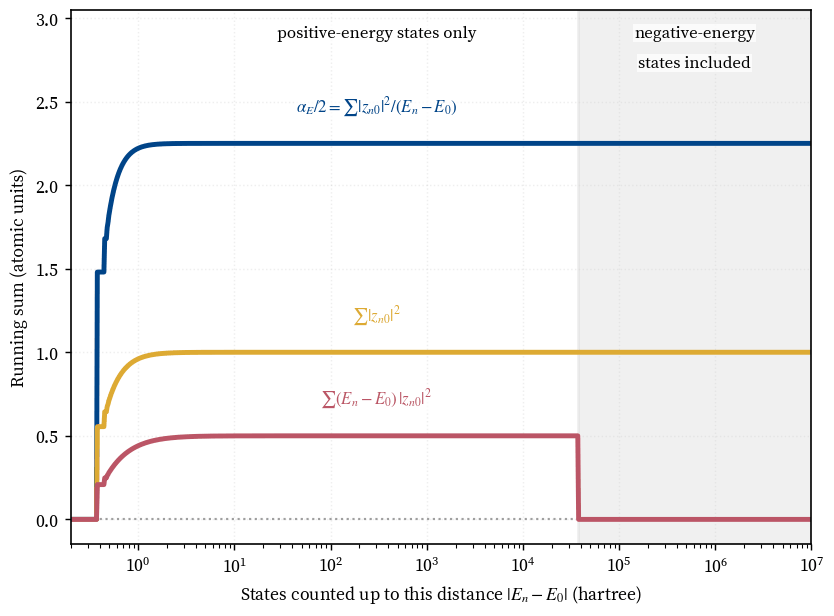

A running sum that stays flat over several decades is usually taken as converged. The red curve shows why that isn't enough.

**Read the axes first.** The system is a hydrogen atom in its ground state, with energy $E_0$. Each curve adds up contributions from the other states $n$, nearest in energy first. The ingredient is always the same: $|z_{n0}|^2$, the squared matrix element of the electron's position $z$ between state $n$ and the ground state. The horizontal axis gives distance in energy, without direction. States in the white region lie above the ground state; those that enter at the grey edge are the negative-energy solutions of the Dirac equation, far below it.

**Compare the first steps.** The jump at the far left is the 2p level. On the blue curve it supplies about two thirds of the plateau, on the red curve only about two fifths. Blue divides each squared element by the energy difference, while red multiplies by it, so red gives distant states more say.

**Now follow red to the grey edge.** After some four flat decades it falls, and where it lands tells you how much of the plateau survives. The drop also lets you weigh states that the other curves seem to ignore. Read its height and divide by the distance at which it occurs, $2mc^2\approx3.76\times10^4$ hartree ($m$ is the electron mass, $c$ the speed of light). You get their total squared matrix element, about $1.3\times10^{-5}$.

That is the upward step hidden in the yellow line, far less than the line's thickness. Divide by the distance once more, with a minus sign because these states lie below, and the blue curve's step is about $-3.5\times10^{-10}$. Blue is half the electric polarizability $\alpha_E$, so leaving these states out hardly matters there. For red, it changes the answer completely.

The vertical drop is a leading-order simplification: it puts all negative-energy states at one distance, whereas they really form a continuum that starts near there.

**Check the endpoint independently.** The complete red sum equals half the ground-state average of $[z,[H,z]]$, where $H$ is the Hamiltonian. In Schrödinger's theory the kinetic energy is quadratic in momentum, and this gives the height of the red plateau. Dirac's $H$ is linear in momentum, so the double commutator vanishes. The plateau is thus the right answer to the nonrelativistic problem, and the grey region completes the relativistic one.

**When you meet another such plot,** take a flat stretch to mean only that the states in that range add little. To judge what lies beyond, you need the weight of the remaining states as well as their matrix elements, or a sum rule that fixes the total.